# Na 3p → 3s in Dirac–Hartree–Fock: why do the length and velocity rates differ, and what can I infer from the difference?

## Question

I treat sodium as one valence electron outside a frozen, closed-shell core in the Dirac–Hartree–Fock (DHF) approximation. For each fine-structure component of $3p\to3s$ I have the difference $\Delta$ of the orbital energies and the spontaneous emission rate in the length form, $\Gamma_L$, and in the velocity form, $\Gamma_V$. Both rates refer to the electric dipole limit and to the photon energy $\hbar\omega=\Delta$. The numbers are made for this exercise and rounded as data are.

| Line | $\Delta$ (eV) | $\Gamma_L$ (s⁻¹) | $\Gamma_V$ (s⁻¹) |
|---|---|---|---|
| $3p_{1/2}\to3s_{1/2}$ | 1.9743 | 5.571 × 10⁷ | 5.453 × 10⁷ |
| $3p_{3/2}\to3s_{1/2}$ | 1.9765 | 5.588 × 10⁷ | 5.472 × 10⁷ |

The errors are to be taken as independent, with a standard deviation of 0.1 meV for each energy and 2 × 10⁴ s⁻¹ for each rate.

The two forms are connected by a gauge transformation, yet the rates of the first line differ by 2.1 percent, or 42 standard deviations. Which property of the Hamiltonian does this difference measure? How do I extract it, with an uncertainty? And can I learn more by varying the photon energy?

## Answer

The difference measures a matrix element of the commutator between the nonlocal exchange operator and the electron's position. Your data determine that matrix element to 2.4 percent for the first line, as follows.

### 1. Premises and conventions

I use SI units and write $q=-e$ for the electron's charge. The valence electron has the Hamiltonian

$$h=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+U(r)+K ,$$

where $\boldsymbol\alpha$ and $\beta$ are the Dirac matrices. The local potential $U$ contains the nucleus and the direct field of the core. The exchange operator $K$ is an integral operator with the kernel

$$K(\mathbf r,\mathbf r')=-\frac{e^2}{4\pi\varepsilon_0}\sum_n\frac{\psi_n(\mathbf r)\,\psi_n^\dagger(\mathbf r')}{|\mathbf r-\mathbf r'|},$$

summed over the occupied core spinors. The core is frozen and its shells are closed, so $h$ is Hermitian and rotationally invariant. The initial state $a$ and the final state $b$ are bound eigenstates of this same $h$, and $\Delta=E_a-E_b>0$.

The radiation couples to the valence electron in first order, and the core does not respond to it. Emission is driven by the part of the potentials that varies as $e^{i\omega t}$. With spatial factors $\phi(\mathbf r)$ and $\mathbf A(\mathbf r)$, the amplitude is

$$T=q\,\langle b|\,\phi-c\,\boldsymbol\alpha\cdot\mathbf A\,|a\rangle .$$

For now $\omega$ is a free variable; "on the energy shell" means $\hbar\omega=\Delta$.

### 2. What a gauge transformation does to the amplitude

A gauge function $\chi(\mathbf r)e^{i\omega t}$ sends $\mathbf A\to\mathbf A+\nabla\chi$ and $\phi\to\phi-i\omega\chi$. The amplitude changes by

$$T'-T=q\,\langle b|-i\omega\chi-c\,\boldsymbol\alpha\cdot\nabla\chi\,|a\rangle .$$

The function $\chi$ commutes with $\beta mc^2$ and with $U$, so

$$[h,\chi]=-i\hbar c\,\boldsymbol\alpha\cdot\nabla\chi+[K,\chi].$$

Between the two eigenstates, $\langle b|[h,\chi]|a\rangle=-\Delta\,\langle b|\chi|a\rangle$. Eliminating $\boldsymbol\alpha\cdot\nabla\chi$ gives

$$\boxed{\,T'-T=\frac{iq}{\hbar}\Big[(\Delta-\hbar\omega)\,\langle b|\chi|a\rangle+\langle b|[K,\chi]|a\rangle\Big]\,}\tag{1}$$

The first term vanishes on the energy shell. The second is

$$\langle b|[K,\chi]|a\rangle=\iint\psi_b^\dagger(\mathbf r)\,K(\mathbf r,\mathbf r')\,\big[\chi(\mathbf r')-\chi(\mathbf r)\big]\,\psi_a(\mathbf r')\,d^3r\,d^3r' .$$

It vanishes for a local kernel, proportional to $\delta(\mathbf r-\mathbf r')$. Hence **the on-shell amplitude between eigenstates of one local potential is gauge invariant**. The exchange kernel connects points at which $\chi$ takes different values, so the commutator term remains in DHF.

### 3. The velocity and length forms

Let $k=\omega/c$, let $Y$ be a spherical harmonic of order $\lambda\ge1$, and let $j_\lambda=j_\lambda(kr)$ be the spherical Bessel function. Up to a normalisation common to both forms, the electric multipole potentials in the Coulomb (velocity) gauge are

$$\mathbf A_V=\lambda(\lambda+1)\frac{j_\lambda}{r}\,Y\,\hat{\mathbf r}+\frac{d(rj_\lambda)}{dr}\,\nabla Y,\qquad\phi_V=0 .$$

The divergence of $\mathbf A_V$ vanishes because $r^2\nabla^2Y=-\lambda(\lambda+1)Y$. Choose $\chi=-(\lambda+1)j_\lambda Y$ and use the recurrence $xj_\lambda'(x)=\lambda j_\lambda(x)-xj_{\lambda+1}(x)$. The result is the Babushkin (length) gauge,

$$\mathbf A_L=k\,j_{\lambda+1}\big[(\lambda+1)Y\hat{\mathbf r}-r\nabla Y\big],\qquad\phi_L=i\omega(\lambda+1)\,j_\lambda Y .$$

On the energy shell, and without any expansion in $kr$, equation (1) then gives

$$T_L-T_V=-\frac{iq}{\hbar}(\lambda+1)\,\langle b|[K,j_\lambda Y]|a\rangle .$$

For the dipole limit take $\lambda=1$, scale $Y$ to $(3/2k)\cos\theta$, and keep the lowest power of $k$ in each form. Since $j_1\to kr/3$, we get $\mathbf A_V=\hat{\mathbf z}$, $\chi=-z$ and $\phi_L=i\omega z$, while $\mathbf A_L$ is of order $k^2$ and drops out. Writing each amplitude as $T=iq\omega\,d$ defines

$$d_L=\langle b|z|a\rangle,\qquad d_V=\frac{ic}{\omega}\langle b|\alpha_z|a\rangle ,$$

and (1) becomes $\hbar\omega\,d_V=\Delta\,d_L+\langle b|[K,z]|a\rangle$.

The operators $\mathbf r$, $\boldsymbol\alpha$ and $[K,\mathbf r]$ are all vectors under rotations. The Wigner–Eckart theorem therefore carries this relation over to the reduced matrix elements:

$$\hbar\omega\,D_V=\Delta\,D_L+C,\qquad C=\langle b\|[K,\mathbf r]\|a\rangle .\tag{2}$$

Here $|D|^2$ is the squared matrix element summed over both magnetic quantum numbers and the three vector components, and the phase is chosen so that $D_L>0$. For an upper level of angular momentum $j$, the electric dipole emission rate in either form is

$$\Gamma_{L,V}=\frac{e^2\omega^3\,|D_{L,V}|^2}{3\pi\varepsilon_0\hbar c^3\,(2j+1)} .\tag{3}$$

### 4. A model of the nonlocal potential

Assume that, apart from a local part absorbed in $U$, the operator $K$ has the form

$$K=\sum_\kappa u_\kappa P_\kappa .$$

The $u_\kappa$ are real constants, and $P_\kappa$ projects onto the Dirac angular quantum number $\kappa$, which is $-1$ for $s_{1/2}$, $+1$ for $p_{1/2}$ and $-2$ for $p_{3/2}$. A projector of this kind integrates over angles, so it is nonlocal. It commutes with the local central Hamiltonian, so it shifts the levels and leaves the orbitals unchanged.

A common constant in all $u_\kappa$ drops out of $\Delta$ and of the commutator, so set the $s$ shift to zero. Label the two $p$ shifts by $j$ and write them as

$$u_{1/2}=w-\xi,\qquad u_{3/2}=w+\tfrac12\xi .\tag{4}$$

Then $w$ is the mean shift of $p$ relative to $s$, weighted with $2j+1$, and $3\xi/2$ is the nonlocal contribution to the fine-structure interval. Values found for $w$ and $\xi$ belong to this model and to the made-up data.

For either line, with $u$ the shift of its upper level,

$$\langle b|[K,\chi]|a\rangle=-u\,\langle b|\chi|a\rangle,\qquad\Delta=\Delta_0+u ,$$

where $\Delta_0$ is the level spacing of the local Hamiltonian. Thus $C=-uD_L$, and (2) reduces to

$$D_V=\frac{\Delta_0}{\hbar\omega}\,D_L .\tag{5}$$

There are six unknowns for your six data: $w$, $\xi$, and a pair $\Delta_0$, $D_L$ for each line.

### 5. Inversion

On the energy shell, (3) and (5) give

$$\rho\equiv\sqrt{\Gamma_V/\Gamma_L}=|\Delta_0|/\Delta .$$

The rates contain squares, so there are two solutions, $u=\Delta(1\mp\rho)$. The lower sign would give $u$ = 3.93 eV for the first line and would put $3p$ below $3s$ in the local Hamiltonian. I exclude it by the premise $\Delta_0>0$, which by (5) means that $D_V$ and $D_L$ have the same sign. For each line, then,

$$\Delta_0=\rho\Delta,\qquad u=(1-\rho)\Delta,\qquad D_L=\sqrt{\frac{3\pi\varepsilon_0\hbar^4c^3(2j+1)\,\Gamma_L}{e^2\Delta^3}},\qquad C=-uD_L .\tag{6}$$

Solving (4) gives

$$w=\tfrac13\,(u_{1/2}+2u_{3/2}),\qquad\xi=\tfrac23\,(u_{3/2}-u_{1/2}).\tag{7}$$

The value of $C$ does not depend on the projector model. For any rotationally invariant $K$ with real, positive $D_V/D_L$, equation (2) on the shell gives $C=-(1-\rho)\Delta\,D_L$ directly.

### 6. How the errors carry through

I propagate the errors to first order. From $d\rho/\rho=\tfrac12(d\Gamma_V/\Gamma_V-d\Gamma_L/\Gamma_L)$ and (6),

$$du=\frac u\Delta\,d\Delta+\frac{\Delta_0}{2}\left(\frac{d\Gamma_L}{\Gamma_L}-\frac{d\Gamma_V}{\Gamma_V}\right),\qquad d\Delta_0=d\Delta-du,$$

$$\frac{dD_L}{D_L}=\frac12\frac{d\Gamma_L}{\Gamma_L}-\frac32\frac{d\Delta}{\Delta}.$$

Both $u$ and $D_L$ depend on $\Gamma_L$ and $\Delta$, so their differentials must be combined before squaring to find the error of $C$. With $u+\Delta_0=\Delta$,

$$\frac{dC}{C}=-\frac12\frac{d\Delta}{\Delta}+\frac{\Delta}{2u}\frac{d\Gamma_L}{\Gamma_L}-\frac{\Delta_0}{2u}\frac{d\Gamma_V}{\Gamma_V}.$$

Let $\epsilon_L$, $\epsilon_V$ and $\epsilon_\Delta$ be the relative standard deviations of the data. Independent errors add in quadrature:

$$\sigma_u^2=u^2\epsilon_\Delta^2+\tfrac14\Delta_0^2(\epsilon_L^2+\epsilon_V^2),\qquad\sigma_{\Delta_0}^2=\Delta_0^2\big[\epsilon_\Delta^2+\tfrac14(\epsilon_L^2+\epsilon_V^2)\big],$$

$$\frac{\sigma_D^2}{D_L^2}=\frac{\epsilon_L^2+9\epsilon_\Delta^2}{4},\qquad\frac{\sigma_C^2}{C^2}=\frac{\epsilon_\Delta^2}{4}+\frac{\Delta^2\epsilon_L^2+\Delta_0^2\epsilon_V^2}{4u^2}.$$

With $a_0$ the Bohr radius, your data give:

| Quantity | $3p_{1/2}\to3s_{1/2}$ | $3p_{3/2}\to3s_{1/2}$ |
|---|---|---|
| $D_L$ ($a_0$) | 3.6904 ± 0.0007 | 5.2183 ± 0.0010 |
| $\Delta_0$ (eV) | 1.9533 ± 0.0005 | 1.9559 ± 0.0005 |
| $u$ (meV) | 21.02 ± 0.50 | 20.62 ± 0.50 |
| $C$ (meV $a_0$) | -77.6 ± 1.9 | -107.6 ± 2.6 |

For the first line the energy error contributes $u\epsilon_\Delta$ = 0.0011 meV to $\sigma_u$, less than a hundredth of the total. Dropping it and setting $\epsilon_L\approx\epsilon_V=\epsilon$ leaves

$$\frac{\sigma_u}{u}\approx\frac{\Delta_0}{\sqrt2\,u}\,\epsilon .$$

The amplification factor is 66, because $u$ comes from the difference of two nearly equal rates. A rate error of 0.036 percent thus becomes an error of 2.4 percent in $u$.

The two lines have independent errors $\sigma_{1/2}$ and $\sigma_{3/2}$ in $u$, so the linear map (7) gives

$$\sigma_w^2=\frac{\sigma_{1/2}^2+4\sigma_{3/2}^2}{9},\qquad\sigma_\xi^2=\frac{4(\sigma_{1/2}^2+\sigma_{3/2}^2)}{9},\qquad\operatorname{cov}(w,\xi)=\frac{4\sigma_{3/2}^2-2\sigma_{1/2}^2}{9}.$$

The model's parameters are

- $w$ = 20.76 ± 0.37 meV,
- $\xi$ = -0.27 ± 0.47 meV,

with a correlation coefficient of 0.31. The mean shift lies 56 standard deviations from zero, while $\xi$ is within one standard deviation of zero. A single shift common to both $p$ levels is therefore compatible with your data. Of the fine-structure interval of 2.2 meV, the model assigns -0.4 ± 0.7 meV to the nonlocal term.

### 7. Varying the photon energy

If $\omega$ is treated as free in (3), with the orbitals held fixed, (5) gives

$$\Gamma_L\propto\omega^3D_L^2,\qquad\Gamma_V\propto\omega\,\Delta_0^2D_L^2 .$$

Rates at any number of frequencies depend on the same two quantities, $D_L$ and $\Delta_0=\Delta-u$. Such a scan cannot separate $\Delta$ from $u$, so the orbital energy difference has to be supplied as a separate datum.

Suppose the rates were evaluated off the shell, and $\hbar\omega$ were mistaken for $\Delta$ in (6). Then $\rho=\Delta_0/\hbar\omega$, and the apparent shift is

$$u_{\rm app}=\hbar\omega-\Delta_0=u+(\hbar\omega-\Delta).$$

The mismatch enters with weight one, whereas an error in the listed $\Delta$ of an on-shell calculation enters with weight $u/\Delta$ = 0.011. For the first line, a photon energy of 2.01 eV would give an apparent shift of 56.7 meV in place of 21.0 meV.

Finally, the two rates of that line coincide at $\hbar\omega=\Delta_0$ = 1.9533 eV. At this photon energy the off-shell term and the commutator term in (1) are both nonzero and cancel, so agreement obtained by adjusting $\omega$ does not show that the potential is local.

The emission rate of the $3p_{1/2}\to3s_{1/2}$ line is plotted in both forms against the photon energy, with $D_L$ = 3.6904 $a_0$ and $\Delta_0$ held fixed. The length rate grows as $\omega^3$ and the velocity rate as $\omega$, so the curves cross at $\Delta_0$ and differ by 2.1 percent at $\Delta$ = 1.9743 eV, where your two rates lie. The distance between the two marked energies is the nonlocal shift $u$ = 21.0 meV.

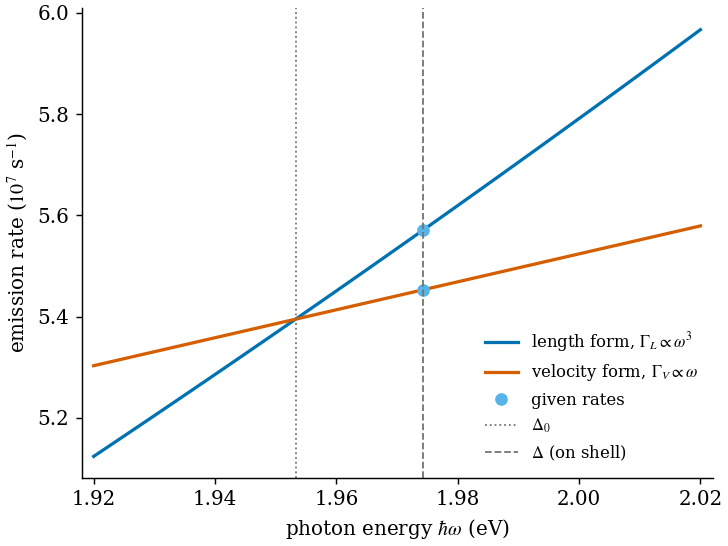

